\section*{Coincident lines at a degenerate invariant point}

A system has $C$ components and $C+2$ phases of fixed composition. Phase $i$ has the composition vector $\mathbf n_i$, which lists the moles of each component in one mole of formula units, and the molar Gibbs energy $G_i(T,P)$, a smooth function. At an invariant point all $C+2$ phases coexist. A univariant line through it is labelled by its absent phase in parentheses: on line $(k)$ all phases except $k$ coexist. Stability is judged among the listed phases.

The invariant point is degenerate in the following way. Phases $1,\dots,C$ obey a reaction
\begin{equation}
\sum_{i=1}^{C}\nu_i\mathbf n_i=\mathbf 0,\qquad \nu_i\neq 0 ,
\end{equation}
which is unique up to a common factor. Their vectors therefore span a hyperplane through the origin, with a normal vector $\mathbf w$. The two remaining phases, $A$ and $B$, lie off this hyperplane, so that $w_A=\mathbf w\cdot\mathbf n_A$ and $w_B=\mathbf w\cdot\mathbf n_B$ are nonzero. They lie on the same side if $w_Aw_B>0$ and on opposite sides if $w_Aw_B<0$. Converting to mole fractions divides each $\mathbf n_i$ by a positive number and leaves these signs unchanged.

\subsection*{Problem 1: When is a univariant line stable?}

Let $\boldsymbol\mu$ be the vector of chemical potentials fixed by the phases present on line $(k)$, and define the excess energy
\begin{equation}
E_i=G_i-\boldsymbol\mu\cdot\mathbf n_i .
\end{equation}
Show that the assemblage is stable if $E_k>0$ and not stable if $E_k<0$.

\paragraph{Solution.}
Let the bulk composition be $\mathbf b=\sum_i x_i\mathbf n_i$ with amounts $x_i\ge 0$. The Gibbs energy is
\begin{equation}
\sum_i x_iG_i=\boldsymbol\mu\cdot\mathbf b+\sum_i x_iE_i .
\end{equation}
The phases present have $E_i=0$. If $E_k>0$, the last sum is at least zero, and it vanishes when $x_k=0$. The assemblage without $k$ then has the lowest Gibbs energy.

Now let $E_k<0$, with all other phases present in positive amounts. Their composition vectors span the space of components: if $k$ is $A$ or $B$, the reacting phases span the hyperplane and the other outside phase supplies the missing direction; if $k$ is a reacting phase, the $C-1$ others still span the hyperplane because $\nu_k\ne0$. Hence $\mathbf n_k=\sum_{i\neq k}c_i\mathbf n_i$. Forming a small amount $\epsilon$ of $k$ changes the other amounts by $-\epsilon c_i$, which keeps them positive, and changes the Gibbs energy by $\epsilon E_k<0$. This part of the line is called metastable.

\subsection*{Problem 2: Why do two lines coincide?}

Show that lines $(A)$ and $(B)$ lie on one and the same curve.

\paragraph{Solution.}
On line $(B)$ the $C$ potentials must satisfy $C+1$ linear equations, $\boldsymbol\mu\cdot\mathbf n_i=G_i$ for $i=1,\dots,C$ and for $i=A$. Such a set is solvable if and only if every linear relation among the vectors $\mathbf n_i$ also holds among the $G_i$. Consider a relation
\begin{equation}
\sum_{i=1}^{C}c_i\mathbf n_i+c_A\mathbf n_A=\mathbf 0 .
\end{equation}
Its scalar product with $\mathbf w$ is $c_Aw_A=0$, so $c_A=0$, and the $c_i$ are proportional to the $\nu_i$. The condition for line $(B)$ is therefore
\begin{equation}
D(T,P)\equiv\sum_{i=1}^{C}\nu_iG_i=0 .
\end{equation}
Exchanging $A$ and $B$ gives the same condition for line $(A)$. On each line the outside phase that is present drops out of the condition, because its coefficient in the relation is zero.

\subsection*{Problem 3: How are the two stabilities linked?}

Find the excess energy of $B$ on line $(B)$ and that of $A$ on line $(A)$ at the same point of the curve $D=0$.

\paragraph{Solution.}
Put $r=w_B/w_A$. The vector $\mathbf n_B-r\mathbf n_A$ has zero scalar product with $\mathbf w$, so it lies in the hyperplane of the reacting phases:
\begin{equation}
\mathbf n_B=r\,\mathbf n_A+\sum_{i=1}^{C}c_i\mathbf n_i .
\end{equation}
This is a second reaction, with the Gibbs energy
\begin{equation}
K=G_B-rG_A-\sum_{i=1}^{C}c_iG_i .
\end{equation}
The $c_i$ are fixed up to a multiple of the $\nu_i$, which changes $K$ by a multiple of $D$ and so has no effect on the curve. For any $\boldsymbol\mu$ the terms in $\boldsymbol\mu$ cancel, and
\begin{equation}
K=E_B-rE_A-\sum_{i=1}^{C}c_iE_i .
\end{equation}
On line $(B)$ the excess energies of $A$ and of the reacting phases vanish. On line $(A)$ those of $B$ and of the reacting phases vanish. Hence
\begin{equation}
E_B^{(B)}=K,\qquad E_A^{(A)}=-\frac{K}{r}=-\frac{w_A}{w_B}\,K ,
\end{equation}
where the superscript names the line.

\subsection*{Problem 4: The coincidence rule}

Let $\Delta S_D,\Delta V_D$ and $\Delta S_K,\Delta V_K$ be the entropy and volume changes of the two reactions, and let
\begin{equation}
J=\Delta S_D\,\Delta V_K-\Delta S_K\,\Delta V_D\neq 0
\end{equation}
at the invariant point. Determine which parts of the coincident lines are stable on each side of that point.

\paragraph{Solution.}
At the invariant point $D=K=0$. With $dG=-S\,dT+V\,dP$ for each phase, the direction $(dT,dP)=(\Delta V_D,\Delta S_D)\,ds$ gives $dD=0$ and is tangent to the curve. Along it
\begin{equation}
\frac{dK}{ds}=-\Delta S_K\,\Delta V_D+\Delta V_K\,\Delta S_D=J .
\end{equation}
Since $J\ne0$, $K$ changes sign at the invariant point. The result of Problem 3 then gives two cases.

\begin{itemize}
\item \emph{Opposite sides}, $r<0$. The two excess energies have equal signs. Where $K>0$ both lines are stable, and where $K<0$ both are metastable. Stable lies on stable, and the stable curve ends at the invariant point.
\item \emph{Same side}, $r>0$. The two excess energies have opposite signs. Where $K>0$ line $(B)$ is stable and line $(A)$ metastable; where $K<0$ the roles are exchanged. Stable lies on metastable, and the stable curve passes straight through the invariant point, where its label changes.
\end{itemize}

The second reaction shows the case directly. If $A$ and $B$ stand on the same side of the balanced equation, they lie on opposite sides of the hyperplane, and conversely.

\subsection*{Problem 5: A gate oxide and a silicide contact}

Classify two model systems, each assumed to have an invariant point with $J\neq0$.

(a) A gate oxide MO$_2$ with two polymorphs, its metal M, and O$_2$ gas.

(b) A contact with the phases M, Si, MSi, MN and Si$_3$N$_4$, in which M + Si = MSi is the degenerate reaction.

\paragraph{Solution.}
(a) In the order (M, O), the oxide vector is $(1,2)$, and $\mathbf w=(2,-1)$ is normal to it. The metal has $w=2$ and the gas $w=-2$: opposite sides. With $A=\mathrm M$ and $B=\mathrm{O_2}$, $r=-1$ and
\begin{equation}
K=G_{\mathrm{O_2}}+G_{\mathrm M}-G_{\mathrm{MO_2}}=E_{\mathrm{O_2}}^{(\mathrm{O_2})}=E_{\mathrm M}^{(\mathrm M)} .
\end{equation}
The polymorph line is stable where the oxide has a lower Gibbs energy than metal plus gas. It ends on the decomposition curve $K=0$.

(b) In the order (M, Si, N), the reacting phases contain no nitrogen, so $\mathbf w=(0,0,1)$. MN has $w=1$ and Si$_3$N$_4$ has $w=4$: same side. With $A=\mathrm{MN}$ and $B=\mathrm{Si_3N_4}$, $r=4$ and
\begin{equation}
K=G_{\mathrm{Si_3N_4}}-4G_{\mathrm{MN}}-3G_{\mathrm{Si}}+4G_{\mathrm M},
\end{equation}
\begin{equation}
E_{\mathrm{Si_3N_4}}^{(\mathrm{Si_3N_4})}=K,\qquad
E_{\mathrm{MN}}^{(\mathrm{MN})}=-\tfrac14K .
\end{equation}
The silicide reaction line passes straight through. The nitride that coexists with M, Si and MSi is MN where $K>0$ and Si$_3$N$_4$ where $K<0$.

\subsection*{Problem 6: The $\alpha$--$\gamma$ line of iron meets the Fe--FeO--gas line}

Take $\alpha$-Fe, $\gamma$-Fe, stoichiometric FeO and a gas of pure O$_2$ at the pressure $P$ of the system. Does the $\alpha$--$\gamma$ line end at the invariant point or pass through it?

\paragraph{Solution.}
Here $C=2$, and the reaction $\alpha=\gamma$ involves two of the four phases. In the order (Fe, O), both forms of iron have the vector $(1,0)$, and $\mathbf w=(0,1)$. FeO has $w=1$ and O$_2$ has $w=2$. Both lie on the oxygen side of iron, so the line passes straight through if $J\ne0$.

With $A=\mathrm{O_2}$ and $B=\mathrm{FeO}$, $r=1/2$ and
\begin{equation}
K=G_{\mathrm{FeO}}-G_\alpha-\tfrac12G_{\mathrm{O_2}},\qquad
E_{\mathrm{FeO}}^{(\mathrm{FeO})}=K,\qquad
E_{\mathrm{O_2}}^{(\mathrm{O_2})}=-2K .
\end{equation}
Where $K>0$, the two forms of iron coexist stably with gas, on line (FeO). Where $K<0$, they coexist stably with FeO, on line (gas).

\subsection*{Problem 7: The iron diagram in numbers}

Treat the gas as ideal, with $p=P/P^\circ$ and $P^\circ=1$ bar, and let the Gibbs energies of the solids be independent of pressure. Adding $\mathbf a\cdot\mathbf n_i$ to every $G_i$ shifts $\boldsymbol\mu$ by $\mathbf a$ and leaves every $E_i$ unchanged, so $\alpha$-Fe and O$_2$ at $P^\circ$ may be given zero Gibbs energy at each temperature. The model is then
\begin{equation}
G_\alpha=0,\quad G_\gamma=L\left(1-\frac{T}{T_t}\right),\quad
G_{\mathrm{FeO}}=-q+\sigma T,\quad G_{\mathrm{O_2}}=RT\ln p .
\end{equation}
The assumed parameters are $T_t=$ 1200 K, $L=$ 1 kJ/mol, $q=$ 260 kJ/mol and $\sigma=$ 65 J/(mol K). Locate the invariant point and the four stable lines.

\paragraph{Solution.}
The $\alpha$--$\gamma$ line is $T=T_t$, vertical in a plot of $\ln p$ against $T$. On it
\begin{equation}
K=-q+\sigma T_t-\tfrac12RT_t\ln p ,
\end{equation}
which falls steadily as $p$ rises and vanishes at
\begin{equation}
\ln p^*=-\frac{2(q-\sigma T_t)}{RT_t} .
\end{equation}
This gives $\log_{10}p^*=$ $-15.8$. Below $p^*$ the stable line is (FeO); above $p^*$ it is (gas).

At $p=p^*/10$, $E_{\mathrm{FeO}}^{(\mathrm{FeO})}=$ $11.5$ kJ/mol and $E_{\mathrm{O_2}}^{(\mathrm{O_2})}=$ $-23.0$ kJ/mol. At $p=10p^*$ they are $-11.5$ and $23.0$ kJ/mol. At each pressure one line is stable and the other metastable.

Which of the two coincident lines is stable at a given pressure? The plot shows the excess energy of the absent phase on each line against $\log_{10}p$, with $T=T_t=$ 1200 K, $q=$ 260 kJ/mol and $\sigma=$ 65 J/(mol K) held fixed; a line is stable where its curve lies above zero. The two curves cross at zero at $p^*$, so line (FeO) hands over its stability to line (gas) exactly at the invariant point.

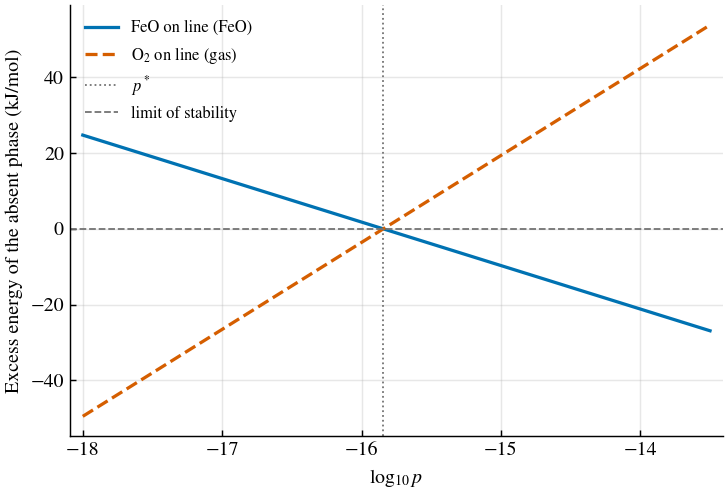

The other two lines describe the oxidation of one form of iron:
\begin{equation}
(\gamma):\ \ln p=-\frac{2(q-\sigma T)}{RT},\qquad
(\alpha):\ \ln p=-\frac{2(q+G_\gamma-\sigma T)}{RT} .
\end{equation}
On $(\gamma)$ the absent phase has $E_\gamma=G_\gamma$, which is positive for $T<T_t$. On $(\alpha)$ it has $E_\alpha=-G_\gamma$, which is positive for $T>T_t$. The stable Fe--FeO--gas line therefore consists of $(\gamma)$ below $T_t$ and $(\alpha)$ above it:

\begin{center}
\begin{tabular}{lll}
$T$ (K) & Stable line & $\log_{10}p$ \\
\hline
1100 & $(\gamma)$: $\alpha$-Fe, FeO, gas & $-17.9$ \\
1200 & invariant point & $-15.8$ \\
1300 & $(\alpha)$: $\gamma$-Fe, FeO, gas & $-14.1$ \\
\end{tabular}
\end{center}

Plotted against $1/T$, $\ln p$ has the slope $-2q/R$ on $(\gamma)$ and $-2(q+L)/R$ on $(\alpha)$. The oxidation line thus has a kink at the invariant point, where the magnitude of its slope grows by $2L/R=$ 241 K on passing to $\gamma$-Fe. The $\alpha$--$\gamma$ line has none: it crosses at $T=T_t$ and changes its label from (FeO) to (gas) as the pressure rises through $p^*$.